# Reading a molecular core from retardation shifts: Rydberg states of H₂

A Rydberg electron far from an H₂⁺ core polarises it. Photons take time to cross the gap, and this delay shifts the levels by an amount that depends on how strongly and how fast the core responds. Here the shifts are given, and the two response parameters of the core are inferred from them, together with their uncertainties.

## 1. The data

The table lists the retardation shift of three circular Rydberg states (orbital quantum number $l=n-1$). The shift $\Delta E_n$ is the interaction energy with photons of finite speed minus the same energy with instantaneous Coulomb forces. It is quoted as a frequency, $f_n=\Delta E_n/h$. The values are made for this exercise, in the form in which a numerical calculation would yield them, and are rounded. The uncertainties are independent standard uncertainties.

| State | Shift $f_n$ (Hz) | Uncertainty (Hz) | Use |
|---|---|---|---|
| $n$ = 60 | 2.122 × 10⁻⁴ | 10⁻⁷ | inference |
| $n$ = 120 | 2.192 × 10⁻⁷ | 10⁻¹⁰ | inference |
| $n$ = 80 | 1.239 × 10⁻⁵ | 10⁻⁸ | check |

All three shifts are positive: retardation raises the levels.

## 2. The model and its conventions

Atomic units are used in the formulas: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energies are then in hartree, lengths in bohr, and the speed of light is $c=1/\alpha$, where $\alpha$ is the fine-structure constant.

The premises are these.

- The core is fixed at the origin and is in its rotational state $N=0$, so its dipole polarisability is a scalar.
- The core responds as one dipole oscillator of frequency $\omega$. At imaginary frequency $iu$ its polarisability is
$$\alpha_c(iu)=\alpha_d\,\frac{\omega^2}{\omega^2+u^2}.$$
The unknowns are the static polarisability $\alpha_d$ and the frequency $\omega$.
- The Rydberg electron is nonrelativistic and responds to the photon field as a free charge. Its equation of motion gives the polarisability $-1/\Omega^2$ at real frequency $\Omega$, hence $+1/u^2$ at $\Omega=iu$.
- The unperturbed Rydberg orbital is hydrogenic with core charge 1.
- The distance satisfies $r\gg c/\omega$: light needs longer to cross the gap than the core needs to respond.

## 3. The retarded potential

Put $x=ur/c$. Up to an overall sign, the field of an oscillating dipole at distance $r$ is described by $T/r^3$, where $T$ is diagonal. With two directions across the line of centres and one along it,

$$T=e^{-x}\,\mathrm{diag}\big(1+x+x^2,\;1+x+x^2,\;-2(1+x)\big).$$

The instantaneous Coulomb part is $T_C=\mathrm{diag}(1,1,-2)$, which is $T$ at $x=0$. The Casimir–Polder formula for two polarisable objects reads

$$U=-\frac{1}{2\pi r^6}\int_0^\infty du\,\alpha_c(iu)\,\alpha_e(iu)\,\mathrm{Tr}\,T^2 .$$

The trace is

$$\tfrac12\mathrm{Tr}\,T^2=e^{-2x}P(x),\qquad P=x^4+2x^3+5x^2+6x+3 .$$

Since $\tfrac12\mathrm{Tr}\,T_C^2=3$, subtracting the instantaneous energy replaces $e^{-2x}P$ by $e^{-2x}P-3$. With $\alpha_e=1/u^2$ and $y=\omega r/c$, the retardation potential becomes

$$V_{\rm ret}(r)=\frac{\alpha_d}{c\,r^5}\,G(y),\qquad
G(y)=-\frac1\pi\int_0^\infty dx\,\frac{e^{-2x}P-3}{x^2}\,\frac{y^2}{x^2+y^2}.$$

The bracket begins with $-x^2$ at small $x$, so the integral converges there.

### The leading term

For $y\to\infty$ the last fraction tends to 1. Split the remaining integral into two pieces. The powers $x^4+2x^3+5x^2$ give

$$\int_0^\infty e^{-2x}(x^2+2x+5)\,dx=\frac14+\frac12+\frac52=\frac{13}{4}.$$

The rest is integrated by parts. The derivative of $e^{-2x}(6x+3)-3$ is $-12x\,e^{-2x}$, and the boundary terms vanish, so

$$\int_0^\infty\frac{e^{-2x}(6x+3)-3}{x^2}\,dx=-12\int_0^\infty e^{-2x}dx=-6 .$$

The sum is $-11/4$. This gives the Kelsey–Spruch potential

$$V_{\rm ret}\to+\frac{11\,\alpha\,\alpha_d}{4\pi r^5}.$$

Its origin follows from writing $T=T_C+T_\perp$, where $T_\perp$ is the contribution of transverse photons. The product of $T_C$ and $T_\perp$ contributes $+4/\pi$ to the coefficient. The square of $T_\perp$ contributes $-5/(4\pi)$. Coulomb–transverse interference therefore sets the sign, and the exchange of two transverse photons reduces the size.

### The terms that reveal the frequency

The leading term contains $\alpha_d$ but not $\omega$. To find $\omega$, use

$$\frac{y^2}{x^2+y^2}=1-\frac{x^2}{x^2+y^2}.$$

The second part acts on the constant $-3$ and on $e^{-2x}P$ separately. The constant contributes

$$-\frac{3}{\pi}\int_0^\infty\frac{dx}{x^2+y^2}=-\frac{3}{2y}.$$

For the other piece, replace $1/(x^2+y^2)$ by $1/y^2$ and keep the remainder. With $\int_0^\infty e^{-2x}P\,dx=23/4$,

$$G(y)=\frac{11}{4\pi}-\frac{3}{2y}+\frac{23}{4\pi y^2}-\rho(y),\qquad 0\le\rho\le\frac{J}{\pi y^4}.$$

Here $J=\int_0^\infty x^2e^{-2x}P\,dx$, which equals 16.125. The bound on $\rho$ follows because $1/y^2-1/(x^2+y^2)$ lies between 0 and $x^2/y^4$.

In terms of distance, the second term is $-3\beta_1/r^6$ with $\beta_1=\alpha_d/(2\omega)$. A purely Coulomb calculation has the nonadiabatic term $+3\beta_1/r^6$. In the total potential at these distances the two cancel. In the retardation shift alone, which is what the table lists, the term $-3\beta_1/r^6$ remains and carries the information on $\omega$.

## 4. From the potential to the levels

A circular state has the radial density $\propto r^{2n}e^{-2r/n}$. Its inverse moments are ratios of factorials:

$$\langle r^{-k}\rangle=\left(\frac2n\right)^k\frac{(2n-k)!}{(2n)!}.$$

To first order in $V_{\rm ret}$, the shift is $\Delta E_n=\langle V_{\rm ret}\rangle$. Divide it by the known moment $\langle r^{-5}\rangle$ and call the result $Y_n$. Dropping $\rho$ for now gives

$$Y_n=\frac{\Delta E_n}{\langle r^{-5}\rangle}=\alpha_d S_n,\qquad
S_n=A-\tfrac32 q_n w+B\,p_n w^2,$$

with $w=1/\omega$ and

$$A=\frac{11\alpha}{4\pi},\quad B=\frac{23}{4\pi\alpha},\quad
q_n=\frac{2}{n(2n-5)},\quad p_n=\frac{q_n}{n(n-3)}.$$

The factors $q_n$ and $p_n$ are the ratios of the sixth and seventh inverse moments to the fifth.

The conversion from a frequency is $\Delta E_n=hf_n/E_h$ in hartree, with $E_h$ the hartree energy. The readings become

- $Y$ = 0.017923 for $n$ = 60;
- $Y$ = 0.019781 for $n$ = 120.

The raw shifts differ by a factor of 968, while the reduced values differ by a factor of 1.10. Nearly all of the variation was the known moment. The small part that is left contains the frequency of the core.

## 5. The inversion

Label the two inference readings 1 and 2. Dividing one equation by the other removes $\alpha_d$:

$$Y_1S_2(w)=Y_2S_1(w).$$

This is a quadratic equation $a_0+a_1w+a_2w^2=0$ with

$$a_0=A(Y_1-Y_2),\quad a_1=-\tfrac32(Y_1q_2-Y_2q_1),\quad a_2=B(Y_1p_2-Y_2p_1).$$

Its solutions are

$$w_\pm=\frac{-a_1\pm\sqrt{a_1^2-4a_0a_2}}{2a_2}.$$

The data give $w_+$ = 2.014 and $w_-$ = 14.81 in atomic units.

The third reading decides between them. For each root, $\alpha_d=Y_1/S_1$ follows, and the model then predicts the shift at $n$ = 80:

- $w_+$ predicts 1.2385 × 10⁻⁵ Hz, which differs from the reading by 0.50 of its standard uncertainty;
- $w_-$ predicts 1.077 × 10⁻⁵ Hz, which differs by 160 standard uncertainties.

The second root is rejected. The accepted one gives

- $\omega$ = 0.4965 hartree, or 13.51 eV;
- $\alpha_d$ = 3.201 cubic bohr;
- $\beta_1=\alpha_d/(2\omega)$ = 3.224 atomic units.

These are parameters of the one-oscillator model that describes the given data.

The reduced shift $Y_n$ is plotted against $n$ for the two roots, with $w_+$ = 2.014 and $\alpha_d$ = 3.201 held fixed on one curve and $w_-$ = 14.81 and $\alpha_d$ = 3.886 on the other, all in atomic units. Both curves pass through the inference readings at $n$ = 60 and $n$ = 120. Between them the curves separate, and the check reading at $n$ = 80 lies on the curve of $w_+$.

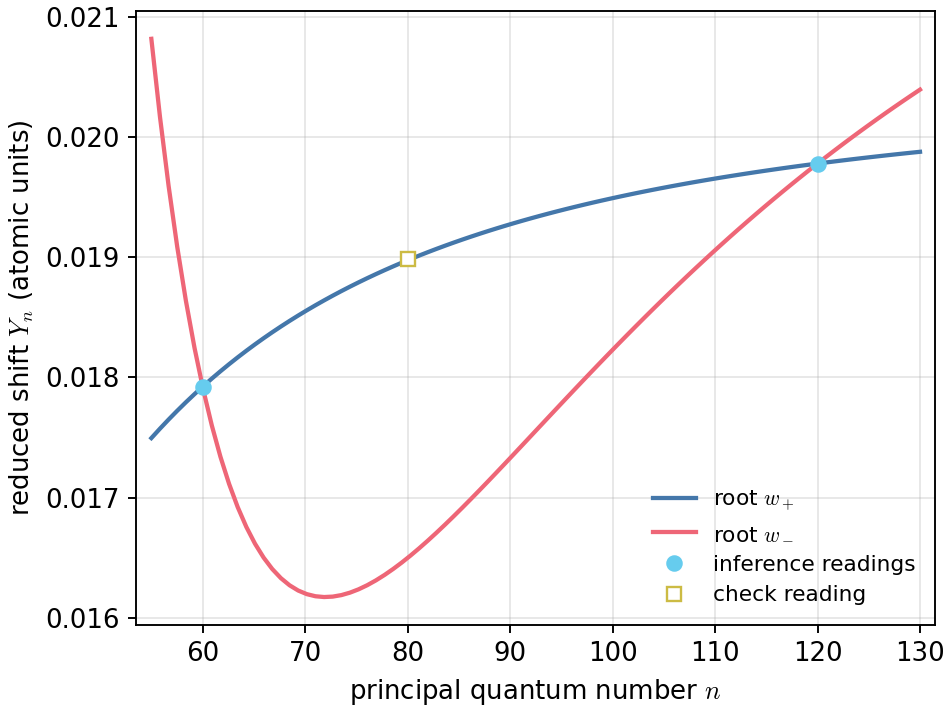

The distance premise can now be checked. At $r=n^2$ with $n$ = 60, the ratio $c/(\omega r)$ is 0.077, and it is smaller for the other two states.

### What the leading term alone would give

Suppose that the Kelsey–Spruch term is used without the two terms that follow it. Then each reading yields an apparent polarisability $Y_n/A$. The result is 2.806 for $n$ = 60 and 3.097 for $n$ = 120. Both are below the fitted value, and they disagree with each other. The disagreement measures $\omega$.

## 6. How errors in the data carry through

### The sensitivities

Take the logarithm of $Y_n=\alpha_dS_n$ and differentiate. Let $\varepsilon_n$ be the relative error of reading $n$. Then, to first order,

$$\varepsilon_n=\delta\ln\alpha_d+s_n\,\delta\ln\omega,\qquad
s_n=\frac{d\ln S_n}{d\ln\omega}=\frac{\tfrac32q_nw-2Bp_nw^2}{S_n}.$$

The number $s_n$ tells how strongly a reading feels the frequency. At the solution it is 0.126 for $n$ = 60 and 0.0330 for $n$ = 120. Solving the pair of linear equations gives

$$\delta\ln\omega=\frac{\varepsilon_1-\varepsilon_2}{s_1-s_2},\qquad
\delta\ln\alpha_d=\frac{s_1\varepsilon_2-s_2\varepsilon_1}{s_1-s_2}.$$

An error common to both readings, $\varepsilon_1=\varepsilon_2$, drops out of $\omega$ and passes unchanged into $\alpha_d$. An error in one reading alone reaches $\omega$ multiplied by $1/(s_1-s_2)$, which is 10.8 here.

### The standard uncertainties

Let $\sigma_1$ and $\sigma_2$ be the relative standard uncertainties of the readings. They are 0.047 % and 0.046 %. Since the errors are independent,

$$\sigma(\ln\omega)=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{s_1-s_2}.$$

The errors of $\alpha_d$ and $\omega$ are correlated, because both come from the same readings. For a product $\alpha_d\,\omega^k$, add the two error formulas first and square afterwards:

$$\sigma\big(\ln(\alpha_d\omega^k)\big)=\frac{\sqrt{(k-s_2)^2\sigma_1^2+(k-s_1)^2\sigma_2^2}}{s_1-s_2}.$$

The case $k=0$ is $\alpha_d$ itself, and $k=-1$ is $\beta_1$ up to a constant factor.

| Parameter | Value (atomic units) | Standard uncertainty | Relative (%) |
|---|---|---|---|
| $\alpha_d$ | 3.201 | 0.0021 | 0.064 |
| $\omega$ | 0.4965 | 0.0035 | 0.71 |
| $\beta_1$ | 3.224 | 0.025 | 0.76 |

The polarisability is the better determined parameter: it sets the whole shift, while the frequency sets a correction to it.

The same formula gives the uncertainty of the predicted check value. There $k=s_3$, the sensitivity of the third state, and the relative uncertainty is 0.033 %.

### The error of the truncated series

The fit dropped $\rho$. Averaging its bound over the orbital shows that the true $S_n$ is lower than the one used by a relative amount between 0 and

$$\tau_n=\frac{J}{\pi\alpha^3\omega^4S_n}\,\frac{\langle r^{-9}\rangle}{\langle r^{-5}\rangle}.$$

This acts like a reading error $\varepsilon_n$ between $-\tau_n$ and 0, so the sensitivities above apply. For $n$ = 60, $\tau_n$ is 0.029 %. To first order, the resulting shift of $\omega$ is at most 0.31 %, and that of $\alpha_d$ at most 0.010 %. Both are below the standard uncertainties in the table.

### Choosing the states

The difference $s_1-s_2$ stands in every denominator, so the two states should differ clearly in their sensitivity. Suppose that $\omega$ were inferred from $n$ = 60 and $n$ = 80 instead. The amplification factor would rise from 10.8 to 19.1. With the uncertainties of the data table, the relative uncertainty of $\omega$ would rise from 0.71 % to 1.8 %.

## 7. Two consequences

**A sum-rule check.** The oscillator strength of the model core is $\alpha_d\omega^2$. For a core with one electron and fixed nuclei, the Thomas–Reiche–Kuhn rule sets the total strength to 1. Let a general core have strengths $f_j$ at frequencies $\omega_j$. Its parameters are $\alpha_d=\sum f_j/\omega_j^2$ and $2\beta_1=\sum f_j/\omega_j^3$. Hölder's inequality then gives

$$\alpha_d\le\Big(\sum_j f_j\Big)^{1/3}(2\beta_1)^{2/3},
\qquad\text{so}\qquad \frac{\alpha_d^3}{(2\beta_1)^2}\le1 .$$

With $\omega=\alpha_d/(2\beta_1)$, the left side is $\alpha_d\omega^2$. The inferred value is 0.789 with a standard uncertainty of 0.011, which satisfies the bound.

**The accuracy needed without separation.** The static polarisation energy is $-\tfrac12\alpha_d\langle r^{-4}\rangle$. For $n$ = 60 the inferred $\alpha_d$ puts it at −66.0 Hz. The retardation shift is 3.2 × 10⁻⁶ of its magnitude. If the retardation shift had to be obtained by subtracting the static energy from a total, the static energy would have to be known to a relative accuracy of 1.5 × 10⁻⁹ to keep the error of the subtraction at the uncertainty listed for this state. A calculation that evaluates the difference $e^{-2x}P-3$ directly avoids this subtraction.